# Parent Hamiltonian and uniqueness of the Laughlin state

## Premises and conventions

1. $N\ge2$ identical particles of charge $-e$ ($e>0$) and effective mass $m^*$ move in the infinite $xy$ plane. The field is $\mathbf B=-B\hat{\mathbf z}$ with $B>0$, in the gauge $\mathbf A=\tfrac B2(y,-x,0)$. Units are SI, the magnetic length is $\ell=\sqrt{\hbar/eB}$, and $\omega_c=eB/m^*$.
2. All particles have the same spin state and are confined to the lowest Landau level. Every interaction is replaced by its projection onto that level.
3. An integer $m\ge2$ is fixed. The particles are fermions for odd $m$ and bosons for even $m$, so an exchange multiplies the wave function by $(-1)^m$.
4. The Hamiltonian is

$$H_m=\sum_{i<j}\ \sum_{\substack{0\le k<m\\ k\equiv m\ (\mathrm{mod}\ 2)}}V_k\,P_k^{ij},\qquad V_k>0, \tag{1}$$

where $P_k^{ij}$ projects the pair $(i,j)$ onto relative angular momentum $k\hbar$. A *zero mode* is a nonzero state annihilated by $H_m$.

Positions are written as the dimensionless complex numbers $z=(x+iy)/(\sqrt2\,\ell)$. The Laughlin state is

$$\Psi_m=J^m\,e^{-\sum_i|z_i|^2/2},\qquad J=\prod_{i<j}(z_i-z_j).$$

## To be shown

**(a)** The zero modes of definite angular momentum are the products of $\Psi_m$ with homogeneous symmetric polynomials.

**(b)** $\Psi_m$ is the unique zero mode of lowest total angular momentum $\hbar L_0$, where $L_0=mN(N-1)/2$.

**(c)** The number of independent zero modes at $L=L_0+\Delta L$ is the number of partitions of $\Delta L$ into at most $N$ parts.

**(d)** For $m=3$, $H_3$ equals the projected Trugman–Kivelson interaction, proportional to $\nabla^2\delta^2(\mathbf r)$.

The results are then applied to electrons in GaAs with the pseudopotential $V_1$ and a weak Coulomb tail.

## Step 1. States of the lowest level

In the chosen gauge the kinetic energy of one particle is

$$\frac{(\mathbf p+e\mathbf A)^2}{2m^*}=-\frac{\hbar^2\nabla^2}{2m^*}-\frac{\omega_c}{2}L_z+\frac{m^*\omega_c^2r^2}{8}.$$

With $\nabla^2=2\partial_z\partial_{\bar z}/\ell^2$ and $L_z=\hbar(z\partial_z-\bar z\partial_{\bar z})$ this becomes

$$\hbar\omega_c\left(\Pi^\dagger\Pi+\tfrac12\right),\qquad \Pi=\partial_{\bar z}+\frac z2,\qquad \Pi^\dagger=-\partial_z+\frac{\bar z}{2}.$$

The lowest level is the kernel of $\Pi$. Since $\Pi\,(f e^{-|z|^2/2})=(\partial_{\bar z}f)\,e^{-|z|^2/2}$, it consists of the normalisable functions $f(z)\,e^{-|z|^2/2}$ with $f$ holomorphic. The kinetic energy of $N$ particles is the constant $N\hbar\omega_c/2$, which is dropped from here on.

An $N$-particle state is specified by its holomorphic factor $f(z_1,\dots,z_N)$, with the scalar product

$$\langle f|g\rangle=\int\prod_{i=1}^N\frac{d^2z_i}{\pi}\,e^{-|z_i|^2}\;\bar f\,g, \tag{2}$$

where $d^2z=d(\mathrm{Re}\,z)\,d(\mathrm{Im}\,z)$. For one variable the angular integral makes different powers orthogonal, and the radial integral gives $\int_0^\infty s^n e^{-s}ds=n!$. The monomials $z^n/\sqrt{n!}$ are therefore an orthonormal basis.

The Gaussian is rotationally invariant, so the total angular momentum acts on $f$ as $\hbar\hat L$ with $\hat L=\sum_i z_i\,\partial/\partial z_i$. A state of angular momentum $\hbar L$ is thus a homogeneous polynomial of degree $L$. Each such sector has finite dimension.

## Step 2. The pair projectors

For a chosen pair define

$$Z=\frac{z_i+z_j}{\sqrt2},\qquad w=\frac{z_i-z_j}{\sqrt2}.$$

The change of variables is unitary, so $|z_i|^2+|z_j|^2=|Z|^2+|w|^2$ and the measure in (2) keeps its form. The functions $Z^Mw^k/\sqrt{M!\,k!}$ are then an orthonormal basis for the pair, with relative angular momentum $k\hbar$.

Every polynomial has a unique expansion

$$f=\sum_{k\ge0}w^k f_k,$$

in which $f_k$ depends on $Z$ and on the remaining $N-2$ coordinates. Terms with different $k$ are orthogonal, and the projector selects one of them:

$$P_k^{ij}f=w^kf_k. \tag{3}$$

Three properties follow.

- $P_k^{ij}$ is an orthogonal projector on the space of all holomorphic states: it is Hermitian and equal to its square.
- It preserves the degree of a homogeneous polynomial, so $[H_m,\hat L]=0$. A state is therefore annihilated by $H_m$ if and only if each of its homogeneous components is, and it suffices to treat homogeneous polynomials. A general zero mode is a normalisable sum of these.
- The exchange $i\leftrightarrow j$ sends $w\to-w$ and leaves $Z$ fixed. Premise 3 gives $(-1)^kf_k=(-1)^mf_k$, so

$$f_k=0\quad\text{when }k-m\text{ is odd}. \tag{4}$$

By (4), adding terms of the other parity to (1) would not change its action on the allowed states.

## Step 3. Pseudopotentials

Let $V(r)$ be a central pair interaction, with $\mathbf r=\mathbf r_i-\mathbf r_j$. Then $|w|^2=r^2/4\ell^2$ and $d^2w/\pi=d^2r/(4\pi\ell^2)$.

The interaction does not depend on $Z$, so its matrix in the pair basis is diagonal in $M$ and independent of $M$. It does not depend on the angle of $w$, so the matrix is also diagonal in $k$. Its projection onto the lowest level is therefore $\sum_kV_kP_k^{ij}$, with the Haldane pseudopotentials

$$V_k=\int d^2r\,V(r)\,\rho_k(r),\qquad \rho_k(r)=\frac{1}{4\pi\ell^2\,k!}\left(\frac{r^2}{4\ell^2}\right)^{k}e^{-r^2/4\ell^2}. \tag{5}$$

Here $\rho_k$ is the normalised probability density of the separation. The Hamiltonian (1) is an interaction of this form whose pseudopotentials vanish for $k\ge m$.

## Step 4. A zero mode is annihilated by each projector

For an orthogonal projector, $\langle f|P|f\rangle=\|Pf\|^2$. Hence

$$\langle f|H_m|f\rangle=\sum_{i<j}\sum_kV_k\,\big\|P_k^{ij}f\big\|^2\ge0, \tag{6}$$

with $k$ running over the values in (1). No eigenvalue of $H_m$ is negative.

If $H_mf=0$, the left side of (6) vanishes. Each term on the right is non-negative and each $V_k$ is positive, so every norm vanishes separately. Conversely, if every $P_k^{ij}f$ in (1) vanishes, then $H_mf=0$. Equation (4) supplies the values of $k$ of the other parity, and so

$$H_mf=0\iff P_k^{ij}f=0\quad\text{for all }i<j\text{ and all }k<m. \tag{7}$$

The argument does not require projectors of different pairs to commute. The condition (7) does not contain the $V_k$, so the space of zero modes is the same for every choice of positive values.

By (3), condition (7) says that the expansion of $f$ in $w$ has no term below $w^m$. Since $w\propto z_i-z_j$,

$$H_mf=0\iff (z_i-z_j)^m\text{ divides }f\text{ for every pair }i<j. \tag{8}$$

## Step 5. Form of the zero modes: proof of (a)

The ring of complex polynomials in $z_1,\dots,z_N$ has unique factorisation. Each difference $z_i-z_j$ has degree one and is therefore irreducible. Differences belonging to different pairs are not constant multiples of one another, so they are distinct prime factors.

By (8), each of these primes occurs at least $m$ times in the factorisation of a zero mode. Their product $J^m$ then divides it:

$$f=J^m\,S(z_1,\dots,z_N), \tag{9}$$

with $S$ a polynomial. Because $f$ and $J^m$ are homogeneous, so is $S$.

Up to a sign, $J$ is the Vandermonde determinant. An exchange of two particles swaps two of its rows and sends $J\to-J$. Let $S'$ denote $S$ with the two particles exchanged. Premise 3 applied to (9) gives

$$(-1)^mJ^mS'=(-1)^mJ^mS.$$

The polynomial ring has no zero divisors, so $J^m$ can be cancelled and $S'=S$. Thus $S$ is symmetric.

Conversely, let $S$ be any nonzero homogeneous symmetric polynomial. The product $J^mS$ has the exchange symmetry of premise 3, has finite norm in (2), and satisfies (8). It is a zero mode. The homogeneous zero modes, with the Gaussian restored, are therefore

$$\boxed{\ \Psi=\Psi_m\,S(z_1,\dots,z_N),\qquad S\text{ a homogeneous symmetric polynomial.}\ } \tag{10}$$

By (6) they are ground states of $H_m$.

## Step 6. Uniqueness: proof of (b)

The product $J$ has $N(N-1)/2$ linear factors, and degrees add under multiplication. The zero mode (10) therefore has

$$L=L_0+\deg S,\qquad L_0=\frac{mN(N-1)}{2}.$$

Since $\deg S\ge0$, there is no zero mode with $L<L_0$. At $L=L_0$ the polynomial $S$ has degree zero and is a constant. Hence

$$\boxed{\ \Psi_m\text{ is, up to normalisation, the unique zero mode of lowest degree }L_0.\ } \tag{11}$$

The sector $L=L_0$ has finite dimension and contains a single zero mode. Its next eigenvalue, called $\Delta_0$ below, is therefore strictly positive at each fixed $N$.

Either of two further conditions makes $\Psi_m$ the unique ground state when $L$ is left free.

**A cutoff on the orbitals.** The highest power of $z_1$ in $J^mS$ is $m(N-1)$ plus the highest power of $z_1$ in $S$. Allow the orbitals $z^n$ with $0\le n\le m(N-1)$ and no others. Then $S$ cannot contain $z_1$, and by symmetry it is a constant. The number of particles per allowed orbital is

$$\nu=\frac{N}{m(N-1)+1},$$

which tends to $1/m$ as $N\to\infty$.

**A confining term.** Add $\gamma\hat L$ with $\gamma>0$. Let $E_*$ be the smallest eigenvalue of $H_m$ among the finitely many sectors with $L<L_0$. It is positive, because those sectors contain no zero mode. The state $\Psi_m$ now has energy $\gamma L_0$. Every other eigenstate with $L\ge L_0$ lies higher, and every eigenstate with $L<L_0$ has energy at least $E_*$. So $\Psi_m$ is the unique ground state whenever $\gamma L_0<E_*$.

## Step 7. Counting the zero modes: proof of (c)

The map $S\mapsto J^mS$ is linear and one-to-one, and by Step 5 it reaches every homogeneous zero mode. The number $D_N(\Delta L)$ of independent zero modes at $L=L_0+\Delta L$ is therefore the dimension of the space of symmetric polynomials of degree $\Delta L$ in $N$ variables.

In a symmetric polynomial, all monomials related by a permutation have the same coefficient. Each such family contains a single monomial $z_1^{\mu_1}\cdots z_N^{\mu_N}$ with ordered exponents,

$$\mu_1\ge\mu_2\ge\dots\ge\mu_N\ge0,\qquad \sum_i\mu_i=\Delta L.$$

Let $S_\mu$ be the sum of the distinct monomials of the family. The $S_\mu$ span the space. They are linearly independent, because different families have no monomial in common. The nonzero entries of $\mu$ form a partition of $\Delta L$ into at most $N$ parts, so

$$\boxed{\ D_N(\Delta L)=\text{number of partitions of }\Delta L\text{ into at most }N\text{ parts.}\ } \tag{12}$$

The count does not depend on $m$. For $\Delta L\le N$ the limit on the number of parts excludes nothing, and the count does not depend on $N$ either.

Transposing the Young diagram turns a partition with at most $N$ parts into one whose parts do not exceed $N$. Each part size $j=1,\dots,N$ may occur any number of times and contributes a geometric series in a formal variable $\xi$. Thus

$$\sum_{\Delta L\ge0}D_N(\Delta L)\,\xi^{\Delta L}=\prod_{j=1}^N\frac1{1-\xi^j}.$$

For $N=3$ the expansion gives:

| $\Delta L$ | 0 | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|---|
| $D_3$ | 1 | 1 | 2 | 3 | 4 | 5 | 7 |

The two modes at $\Delta L=2$, for instance, have $S=\sum_iz_i^2$ and $S=\sum_{i<j}z_iz_j$.

## Step 8. The Trugman–Kivelson form: proof of (d)

For $m=3$ the sum (1) contains the single value $k=1$:

$$H_3=V_1\sum_{i<j}P_1^{ij}.$$

Consider the rotationally invariant interaction $V(\mathbf r)=g\,\nabla^2\delta^2(\mathbf r)$. Inserting it in (5) and integrating by parts twice gives the pseudopotentials

$$V_k^{\rm TK}=g\,\nabla^2\rho_k\big|_{\mathbf r=0}.$$

Near the origin,

$$\rho_0=\frac{1-r^2/4\ell^2+O(r^4)}{4\pi\ell^2},\qquad \rho_1=\frac{r^2/4\ell^2+O(r^4)}{4\pi\ell^2},\qquad \rho_{k\ge2}=O(r^4).$$

In two dimensions $\nabla^2r^2=4$, while the Laplacian of each higher even power of $r$ vanishes at the origin. Therefore

$$V_0^{\rm TK}=-\frac{g}{4\pi\ell^4},\qquad V_1^{\rm TK}=\frac{g}{4\pi\ell^4},\qquad V_{k\ge2}^{\rm TK}=0.$$

By (4), $P_0^{ij}$ annihilates every antisymmetric state, so the negative $V_0^{\rm TK}$ has no effect on the fermions of premises 2 and 3. Choose $g=4\pi\ell^4V_1$ and write $\mathcal P$ for the projector onto the lowest level. On antisymmetric states,

$$\boxed{\ H_3=4\pi\ell^4V_1\;\mathcal P\sum_{i<j}\nabla^2\delta^2(\mathbf r_i-\mathbf r_j)\;\mathcal P.\ } \tag{13}$$

Results (10) to (12) hold for this interaction whenever $g>0$.

## Step 9. Adding a Coulomb tail

For a layer of zero thickness in a medium of dielectric constant $\varepsilon$, the Coulomb interaction is $V(r)=E_C\,\ell/r$ with $E_C=e^2/(4\pi\varepsilon\varepsilon_0\ell)$. Put $s=r^2/4\ell^2$ in (5). After the angular integration $\rho_k\,d^2r$ becomes $s^ke^{-s}ds/k!$, and $\ell/r=1/(2\sqrt s)$, so

$$V_k=\frac{E_C}{2\,k!}\int_0^\infty s^{k-1/2}e^{-s}\,ds=E_C\,\frac{\Gamma(k+\frac12)}{2\,k!}. \tag{14}$$

In particular $V_1=\sqrt\pi\,E_C/4$ and $V_3=\tfrac58V_1$. The strength of the tail is controlled by a parameter $\lambda\ge0$:

$$H(\lambda)=H_3+\lambda T,\qquad T=\sum_{i<j}\ \sum_{k=3,5,\dots}V_kP_k^{ij}. \tag{15}$$

The value $\lambda=0$ gives the parent Hamiltonian, and $\lambda=1$ gives the projected Coulomb interaction.

Work in the sector $L=L_0$. Take $\Psi_3$ normalised and define $\tau=\langle\Psi_3|T|\Psi_3\rangle$. Let $E_0\le E_1$ be the two lowest eigenvalues of $H(\lambda)$ in this sector.

The variational principle with the trial state $\Psi_3$ gives $E_0\le\lambda\tau$. The operator $T$ is non-negative by the argument of (6). By the min–max theorem, adding it lowers no eigenvalue, so $E_1\ge\Delta_0$.

Let $\Phi$ be a normalised ground state and $F=|\langle\Psi_3|\Phi\rangle|^2$. By (11), the part of $\Phi$ orthogonal to $\Psi_3$ consists of eigenstates of $H_3$ with eigenvalues at least $\Delta_0$. Hence

$$\Delta_0(1-F)\le\langle\Phi|H_3|\Phi\rangle\le E_0\le\lambda\tau.$$

Together these inequalities give

$$E_1-E_0\ge\Delta_0-\lambda\tau,\qquad 1-F\le\frac{\lambda\tau}{\Delta_0}. \tag{16}$$

We call the tail *weak* when $\lambda\tau<\Delta_0$. The ground state of the sector is then non-degenerate and has nonzero overlap with $\Psi_3$. Both $\tau$ and $\Delta_0$ refer to the given $N$.

## Step 10. Numerical illustration: three electrons in GaAs

Take $N=3$, $m=3$ and $L=L_0=9$ in a field of 10 T. For $\varepsilon$ use the compiled static dielectric constant of GaAs, 12.87 (300 K; Rakita 2019). The zero thickness of the layer and a tail strength $\lambda$ = 0.1 are assumed, so the results are those of the model (15). The scales are $\ell$ = 8.11 nm and $E_C$ = 13.8 meV. Equation (14) gives $V_1$ = 6.11 meV, and the coefficient in (13) is $g$ = 3.33 × 10⁵ meV nm⁴.

### Basis

Introduce the orthogonal combinations

$$X=\frac{z_1+z_2+z_3}{\sqrt3},\qquad v=\frac{2z_3-z_1-z_2}{\sqrt6},\qquad w=\frac{z_1-z_2}{\sqrt2},$$

and put $a=(v+iw)/\sqrt2$, $b=(v-iw)/\sqrt2$. With $\omega=e^{2\pi i/3}$,

$$a=\frac{\omega z_1+\omega^2z_2+z_3}{\sqrt3},\qquad b=\frac{\omega^2z_1+\omega z_2+z_3}{\sqrt3}.$$

The exchange $1\leftrightarrow2$ swaps $a$ and $b$. The cyclic permutation $z_1\to z_2\to z_3\to z_1$ multiplies $a^pb^q$ by $\omega^{q-p}$. These two operations generate all permutations, and an antisymmetric state must be odd under the first and invariant under the second. The transformation to $(X,a,b)$ is unitary, so an orthonormal antisymmetric basis is

$$|p,q\rangle=\frac{X^M}{\sqrt{M!}}\;\frac{a^pb^q-a^qb^p}{i\sqrt{2\,p!\,q!}},$$

where $p-q$ is a positive multiple of 3 and $M=9-p-q\ge0$. There are seven such states: $(p,q)=(3,0)$, $(4,1)$, $(5,2)$, $(6,0)$, $(7,1)$, $(6,3)$ and $(9,0)$.

Let $n=p+q$, and let $K_k$ be the coefficient of $\xi^k$ in $(1+\xi)^p(1-\xi)^q$. Then $a^pb^q=2^{-n/2}\sum_ki^kK_k\,v^{n-k}w^k$. Subtracting $a^qb^p$ doubles the odd terms and cancels the even ones:

$$|p,q\rangle=\frac{X^M}{\sqrt{M!}}\sum_{k\ \rm odd}(-1)^{(k-1)/2}\,c_k^{pq}\,\frac{v^{n-k}w^k}{\sqrt{(n-k)!\,k!}},$$

$$c_k^{pq}=K_k\sqrt{\frac{2^{1-n}\,(n-k)!\,k!}{p!\,q!}}. \tag{17}$$

Between antisymmetric states the three pairs contribute equally, and $P_k^{12}$ selects the power $w^k$. Hence

$$\langle p,q|\sum_{i<j}P_k^{ij}|p',q'\rangle=3\,c_k^{pq}\,c_k^{p'q'}\,\delta_{nn'}. \tag{18}$$

### Spectrum of the parent Hamiltonian

The five states with $n<9$ have different $n$, so each is an eigenstate of $H(\lambda)$. With $K_1=p-q$, their eigenvalues of $H_3$ are $3(c_1^{pq})^2V_1$:

| $(p,q)$ | $(6,0)$ | $(7,1)$ | $(5,2)$ | $(4,1)$ | $(3,0)$ |
|---|---|---|---|---|---|
| eigenvalue$/V_1$ | 0.5625 | 0.8438 | 1.266 | 1.688 | 2.250 |

The states $|9,0\rangle$ and $|6,3\rangle$ form a $2\times2$ block. Equation (17) gives $c_1^{90}=3/16$ and $c_1^{63}=\sqrt{84}/16$. By (18), $H_3$ has rank one in this block, with the eigenvectors

$$\psi=\frac{\sqrt{28}\,|9,0\rangle-\sqrt3\,|6,3\rangle}{\sqrt{31}},\qquad \chi=\frac{\sqrt3\,|9,0\rangle+\sqrt{28}\,|6,3\rangle}{\sqrt{31}}.$$

The eigenvalue of $\psi$ is zero. That of $\chi$ is $\Delta_\chi=3[(c_1^{90})^2+(c_1^{63})^2]V_1$, which equals 1.090 $V_1$.

To identify $\psi$, use $a^3-b^3=iJ$. Then

$$J^3\propto(a^9-b^9)-3(a^6b^3-a^3b^6)\propto\sqrt{9!}\,|9,0\rangle-3\sqrt{6!\,3!}\,|6,3\rangle .$$

The squares of the two coefficients are in the ratio $28:3$, so $\psi$ is $\Psi_3$ up to a phase. One of the seven states is a zero mode, and it is the Laughlin state, as (11) requires. The lowest nonzero eigenvalue belongs to $|6,0\rangle$ and is $\Delta_0=\tfrac9{16}V_1$ = 3.44 meV.

### Effect of the tail

For $k=1,3,5,7,9$ the coefficients $K_k$ are $\binom9k$ for $|9,0\rangle$ and $3,-8,6,0,-1$ for $|6,3\rangle$. The corresponding amplitudes of $\psi$ and $\chi$ are

$$\alpha_k=\frac{\sqrt{28}\,c_k^{90}-\sqrt3\,c_k^{63}}{\sqrt{31}},\qquad \beta_k=\frac{\sqrt3\,c_k^{90}+\sqrt{28}\,c_k^{63}}{\sqrt{31}}.$$

| $k$ | $V_k$ (meV) | $\alpha_k$ | $\beta_k$ |
|---|---|---|---|
| 1 | 6.111 | 0 | 0.6027 |
| 3 | 3.819 | 0.6999 | -0.2970 |
| 5 | 3.008 | 0.5715 | 0.5092 |
| 7 | 2.560 | 0.3564 | 0.1167 |
| 9 | 2.267 | 0.2376 | -0.5250 |

By (18), with sums over $k=3,5,7,9$, the matrix elements of $T$ are

- $\tau=3\sum_kV_k\alpha_k^2$ = 9.92 meV,
- $\sigma=3\sum_kV_k\alpha_k\beta_k$ = −0.285 meV,
- $\tau'=3\sum_kV_k\beta_k^2$ = 5.33 meV.

The tail is weak for $\lambda$ below $\Delta_0/\tau$ = 0.347, which the assumed value satisfies. Equation (16) then guarantees $E_1-E_0\ge$ 2.45 meV and $1-F\le$ 0.289.

The five states with $n<9$ have energies at least $\Delta_0>\lambda\tau\ge E_0$, so the ground state lies in the block. In the basis $(\psi,\chi)$ the block is

$$\begin{pmatrix}\lambda\tau&\lambda\sigma\\ \lambda\sigma&\Delta_\chi+\lambda\tau'\end{pmatrix}.$$

Let $d=\Delta_\chi+\lambda(\tau'-\tau)$ be the difference of its diagonal elements. Its lower eigenvalue, and the weight of $\chi$ in the corresponding eigenvector, are

$$E_0=\lambda\tau+\frac d2-\sqrt{\frac{d^2}4+\lambda^2\sigma^2},\qquad 1-F=\frac12\left(1-\frac{d}{\sqrt{d^2+4\lambda^2\sigma^2}}\right).$$

For $|6,0\rangle$, equation (17) gives $(c_k^{60})^2=\binom6k/32$, so its energy is

$$E_{60}=\tfrac3{32}\left[6V_1+\lambda(20V_3+6V_5)\right],$$

which equals 4.32 meV. The tail lowers no level. The four other states with $n<9$ and the upper level of the block therefore lie at or above the $H_3$ eigenvalue of $|7,1\rangle$, 5.16 meV. This exceeds $E_{60}$, so $E_1=E_{60}$.

The three-electron model at $L=9$ thus has a non-degenerate ground state with energy $E_0$ = **0.992 meV**, separated from the next level of the sector by $E_1-E_0$ = **3.33 meV**. Its weight outside the Laughlin state is $1-F$ = **2.11 × 10⁻⁵**. The gap and the weight both satisfy the bounds (16).

The plot below compares the separation $E_{60}-E_0$, which is the gap at the assumed $\lambda$, with the lower bound $\Delta_0-\lambda\tau$ of (16) as the tail strength varies at fixed $N=3$, $L=9$ and $B$ = 10 T. Both start from $\Delta_0$ = 3.44 meV, but the bound reaches zero at $\lambda$ = 0.347, while the exact separation falls only slightly. The bound is conservative because it ignores the rise of the excited level, which the tail lifts almost as much as the ground state.

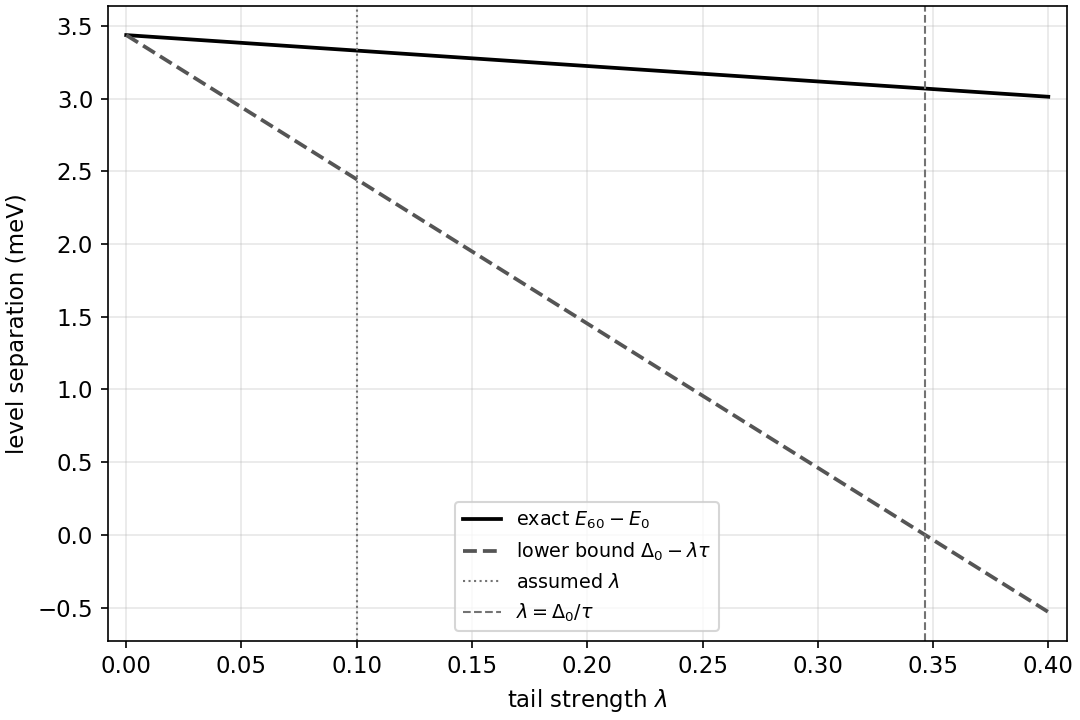

